\section*{Exponential clean-up of a recirculating filtered bath: notes in the margin}

The line under comment gives the particle concentration $c$ in a sulfuric-peroxide cleaning bath whose liquid is pumped through a hot-chemical filter and back:
\begin{equation}
c(t)=\frac{G}{EQ}+\left(c_0-\frac{G}{EQ}\right)e^{-EQt/V}.
\label{result}
\end{equation}

\paragraph{At ``a well-mixed bath''.}
The phrase stands for several premises, and each is used below.
\begin{enumerate}
\item The bath holds a constant liquid volume $V$. The expected number of particles per volume, $c(t)$, is the same everywhere in it, including at the loop inlet.
\item The loop draws the volume flow $Q>0$ and returns the same volume flow. Bath and loop have the same temperature and liquid density, so one value of $Q$ serves at both ends.
\item The filter retains a fraction $E$ of the particles that reach it, with $0<E\le 1$. This single-pass efficiency depends neither on $c$ nor on time. Retained particles stay in the filter.
\item Wafers, carriers and walls together release $G\ge 0$ particles per unit time into the bath, at a constant rate.
\item The loop holds no volume of its own, so liquid returns at the moment it leaves. The last comment before the illustration drops this premise.
\item Particles do not settle, stick, dissolve, merge or break up, and no liquid is added or drained.
\end{enumerate}
The symbol $c$ counts one size class, for which $E$ has one value. At $t=0$ the concentration is $c_0\ge 0$.

\paragraph{At ``the filter removes $EQc$''.}
The pump takes particles out of the bath at the rate $Qc$. For $E<1$ that is not yet the loss, because the return line brings some of them back. By the definition of $E$, the filtered liquid has the concentration $(1-E)c$, and it returns particles at the rate $(1-E)Qc$. The net loss is the difference:
\begin{equation}
Qc-(1-E)Qc=EQc.
\label{loss}
\end{equation}
The product $EQ$ is thus the flow of perfectly cleaned liquid that would remove particles at the same rate.

\paragraph{At ``hence the balance''.}
The bath contains $Vc$ particles. Over an interval $\Delta t$ this number changes by what the source adds minus the net loss (\ref{loss}):
\begin{equation}
V\left[c(t+\Delta t)-c(t)\right]=\int_t^{t+\Delta t}\left[G-EQ\,c(t')\right]dt'.
\end{equation}
The integrand is bounded on any finite interval, so $c$ is continuous, and so is the integrand. Dividing by $\Delta t$ and letting $\Delta t\to 0$ therefore gives
\begin{equation}
V\frac{dc}{dt}=G-EQc.
\label{ode}
\end{equation}
The volume $V$ stands outside the derivative because it is constant.

\paragraph{At ``which integrates to''.}
Separating the variables would mean dividing by $G-EQc$, which vanishes if the bath starts at its steady value. An integrating factor avoids that division. Define
\begin{equation}
k=\frac{EQ}{V},\qquad c_\infty=\frac{G}{EQ}=\frac{G}{kV}.
\label{defs}
\end{equation}
Divide (\ref{ode}) by $V$, move the term $kc$ to the left and multiply by $e^{kt}$. By the product rule the left side becomes one derivative:
\begin{equation}
\frac{d}{dt}\left(e^{kt}c\right)=e^{kt}\left(\frac{dc}{dt}+kc\right)=\frac{G}{V}\,e^{kt}.
\end{equation}
Integration from $0$ to $t$ gives
\begin{equation}
e^{kt}c(t)-c_0=\frac{G}{kV}\left(e^{kt}-1\right)=c_\infty\left(e^{kt}-1\right).
\end{equation}
Multiplication by $e^{-kt}$ and collection of terms yield
\begin{equation}
c(t)=c_\infty+(c_0-c_\infty)e^{-kt},
\label{short}
\end{equation}
which is (\ref{result}) in the notation (\ref{defs}). Each step follows from the one before it without a choice, so (\ref{ode}) with the given $c_0$ has no other solution.

\paragraph{At ``clean-up''.}
Equation (\ref{short}) describes clean-up if $c_0>c_\infty$. If $c_0<c_\infty$, the same formula describes a bath that becomes dirtier until source and filter balance. If $c_0=c_\infty$, nothing changes. The plateau $c_\infty=G/(EQ)$ does not contain $V$: at fixed $G$, a larger bath approaches the same plateau more slowly. At fixed $E$ and $G$, doubling $Q$ halves the plateau and doubles the rate $k$.

\paragraph{At ``without a filter, put $E=0$''.}
Direct substitution in (\ref{result}) divides by zero. Rewriting (\ref{short}) with $G/(kV)$ for $c_\infty$ shows the limit:
\begin{equation}
c(t)=c_0e^{-kt}+\frac{Gt}{V}\,\frac{1-e^{-kt}}{kt}
\;\longrightarrow\; c_0+\frac{Gt}{V}\qquad (E\to 0).
\end{equation}
Here $k\to 0$, and $(1-e^{-x})/x\to 1$ as $x\to 0$. The concentration then grows linearly, as (\ref{ode}) requires for $E=0$.

\paragraph{At ``after $N$ turnovers''.}
The turnover number $N=Qt/V$ is the pumped volume divided by the bath volume. It is tempting to write the surviving fraction as $(1-E)^N$, but (\ref{short}) says $e^{-EN}$. Counting passes explains the difference.

In a time $dt$ the pump takes the volume $Q\,dt$ out of $V$. Because the bath is well mixed, each particle in it is taken with probability $Q\,dt/V$, whatever its past. The number $n$ of passes that a particle would make up to time $t$ if it were never retained therefore has a Poisson distribution with mean $N$. Let the outcomes of successive passes be independent, each with survival probability $1-E$. Then the probability that an initial particle is still in the bath is
\begin{equation}
\sum_{n=0}^{\infty}e^{-N}\frac{N^n}{n!}(1-E)^n=e^{-N}e^{N(1-E)}=e^{-EN}.
\label{poisson}
\end{equation}
The expression $(1-E)^N$ belongs to another procedure: the whole volume is filtered from one tank into another, $N$ times in succession, so that every surviving particle has made exactly $N$ passes. For $0<E<1$,
\begin{equation}
-\ln(1-E)=E+\frac{E^2}{2}+\frac{E^3}{3}+\dots>E,
\end{equation}
so for $N\ge 1$ the successive transfers leave fewer particles than recirculation does. Even a filter with $E=1$ leaves the fraction $e^{-1}$ of the initial particles after one turnover of a recirculated bath. These remaining particles have not yet been through the filter.

The same count reproduces the source term. A particle released at time $u$ is still present at time $t$ with probability $e^{-k(t-u)}$. Adding the initial particles and all later ones gives
\begin{equation}
c(t)=c_0e^{-kt}+\int_0^t\frac{G}{V}e^{-k(t-u)}\,du
=c_0e^{-kt}+c_\infty\left(1-e^{-kt}\right),
\label{split}
\end{equation}
which is (\ref{short}) again, now split into old and new particles.

\paragraph{At ``the time to reach a specified level''.}
Let the target $c_{\rm t}$ satisfy $c_\infty<c_{\rm t}<c_0$. Setting $c(t_{\rm t})=c_{\rm t}$ in (\ref{short}) and taking the logarithm gives
\begin{equation}
t_{\rm t}=\frac{V}{EQ}\,\ln\frac{c_0-c_\infty}{c_{\rm t}-c_\infty}.
\label{time}
\end{equation}
The condition $c_{\rm t}>c_\infty$ is the same as $EQ>G/c_{\rm t}$. If it fails, a bath that starts above the target does not reach it in finite time, because (\ref{short}) then makes $c(t)$ a weighted mean of $c_0>c_{\rm t}$ and $c_\infty\ge c_{\rm t}$, with the positive weight $e^{-kt}$ on $c_0$, so $c(t)$ stays above $c_{\rm t}$.

Leaving out the source would give $(V/EQ)\ln(c_0/c_{\rm t})$. For $G>0$ this is too short, since
\begin{equation}
c_{\rm t}(c_0-c_\infty)-c_0(c_{\rm t}-c_\infty)=c_\infty(c_0-c_{\rm t})>0
\end{equation}
makes the argument of the logarithm in (\ref{time}) larger than $c_0/c_{\rm t}$.

\paragraph{At ``read the rate from a logarithmic plot''.}
The straight line is that of $\ln|c-c_\infty|$, with slope $-k$. For $\ln c$ itself, (\ref{ode}) divided by $Vc$ gives
\begin{equation}
-\frac{d\ln c}{dt}=k\left(1-\frac{c_\infty}{c}\right).
\label{slope}
\end{equation}
During clean-up with $G>0$ this is smaller than $k$, and it falls toward zero as $c$ approaches $c_\infty$. A flattening curve is therefore compatible with a constant $E$.

Three error-free readings $c_1,c_2,c_3$, separated by equal intervals $\Delta$, suffice to find both parameters if $c_1\ne c_\infty$. By (\ref{short}) the deviations $c_i-c_\infty$ form a geometric sequence with ratio $r=e^{-k\Delta}$. Hence $(c_2-c_\infty)^2=(c_1-c_\infty)(c_3-c_\infty)$. The squares of $c_\infty$ cancel, and
\begin{equation}
c_\infty=\frac{c_1c_3-c_2^2}{c_1+c_3-2c_2},\qquad
r=\frac{c_2-c_3}{c_1-c_2},\qquad
E=-\frac{V}{Q\Delta}\ln r.
\label{three}
\end{equation}
The first denominator equals $(c_1-c_\infty)(1-r)^2$ and the second equals $(c_1-c_\infty)(1-r)$, so neither vanishes.

\paragraph{At ``no liquid is added, and the filter sheds nothing''.}
Both restrictions can be lifted without a new integration. Let the filter release $S$ particles per unit time into the return line. Let peroxide solution with particle concentration $c_{\rm f}$ be added at the constant volume flow $q$, while well-mixed bath liquid overflows at the same volume flow. Let volumes add on mixing, with no other gain or loss of liquid, so that $V$ stays constant. The balance becomes
\begin{equation}
V\frac{dc}{dt}=(G+S+qc_{\rm f})-(EQ+q)c.
\label{feed}
\end{equation}
This is (\ref{ode}) with $G$ replaced by $G+S+qc_{\rm f}$ and $EQ$ by $EQ+q$. The same replacements in (\ref{result}) give the solution.

\paragraph{At ``the loop volume is ignored''.}
Now let liquid need a time $\tau>0$ to travel through the loop, without mixing along the way. The bath volume is still $V$, and the loop holds the further volume $Q\tau$. What returns at time $t$ left the bath at $t-\tau$, so
\begin{equation}
V\frac{dc}{dt}=G-Qc(t)+(1-E)Q\,c(t-\tau).
\label{delay}
\end{equation}
A constant concentration solves this if $G=EQc$, so the plateau $c_\infty$ is unchanged. For the approach to it, insert $c=c_\infty+Ae^{-\lambda t}$ with $A\ne 0$, where the same form also holds during the interval $\tau$ before $t=0$. Dividing by $-Ae^{-\lambda t}$ leaves
\begin{equation}
\lambda V=Q\left[1-(1-E)e^{\lambda\tau}\right].
\label{lambda}
\end{equation}
Take $0<E<1$. The left side minus the right side increases with $\lambda$. It equals $-EQ<0$ at $\lambda=0$ and $(1-E)Q(e^{k\tau}-1)>0$ at $\lambda=k$. There is thus one real root, and it lies between $0$ and $k$: this exponential decay is slower than without hold-up. Since $e^{\lambda\tau}>1+\lambda\tau$, (\ref{lambda}) also gives
\begin{equation}
\lambda<\frac{EQ}{V+(1-E)Q\tau}.
\label{bound}
\end{equation}
For $E=1$ nothing returns from the filter, and (\ref{lambda}) reduces to $\lambda=Q/V=k$ for every $\tau$.

\paragraph{Numerical illustration.}
A model sulfuric-peroxide bath has $V=$ 40000 cm$^3$ and $Q=$ 400 cm$^3$/s. After a wafer load it contains $c_0=$ 200 particles per cm$^3$ in the size class considered, and the target is $c_{\rm t}=$ 10 per cm$^3$. The hot-chemical filter has an assumed efficiency $E=$ 0.6, and the assumed source is $G=$ 1200 particles per second. All results belong to this model.

From (\ref{defs}), the plateau is $c_\infty=$ 5 per cm$^3$, which lies below the target, and the time constant is $1/k=$ 167 s. Equation (\ref{time}) gives
\begin{equation}
t_{\rm t}=\frac{1}{k}\ln\frac{c_0-c_\infty}{c_{\rm t}-c_\infty},
\end{equation}
that is, $t_{\rm t}=$ 611 s, or 6.11 turnovers. Without the source term the estimate would be 499 s. At the time $t_{\rm t}$, the split (\ref{split}) assigns 5.13 per cm$^3$ to particles present at the start and 4.87 per cm$^3$ to particles released since.

Setting $c(t_{\rm t})=c_{\rm t}$ in (\ref{short}) means finding where the clean-up curve crosses the target line, and the figure shows this for $G=$ 1200 particles per second and for $G=0$, with $V=$ 40000 cm$^3$, $Q=$ 400 cm$^3$/s, $E=$ 0.6 and $c_0=$ 200 per cm$^3$ held fixed. On the logarithmic scale the curve without a source is straight and crosses the target too early, while the curve with the source bends toward the plateau and crosses later.

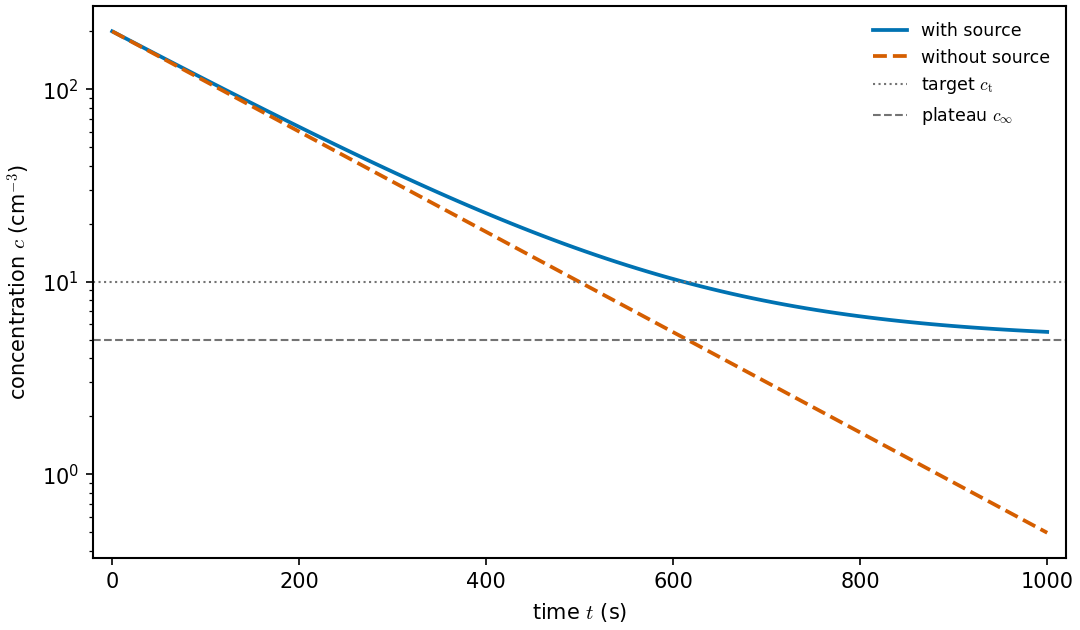

With an assumed loop transit time $\tau=$ 5 s, the root of (\ref{lambda}) gives a time constant $1/\lambda=$ 170 s. The hold-up thus lowers the decay rate by 2.0 percent and leaves the plateau where it was.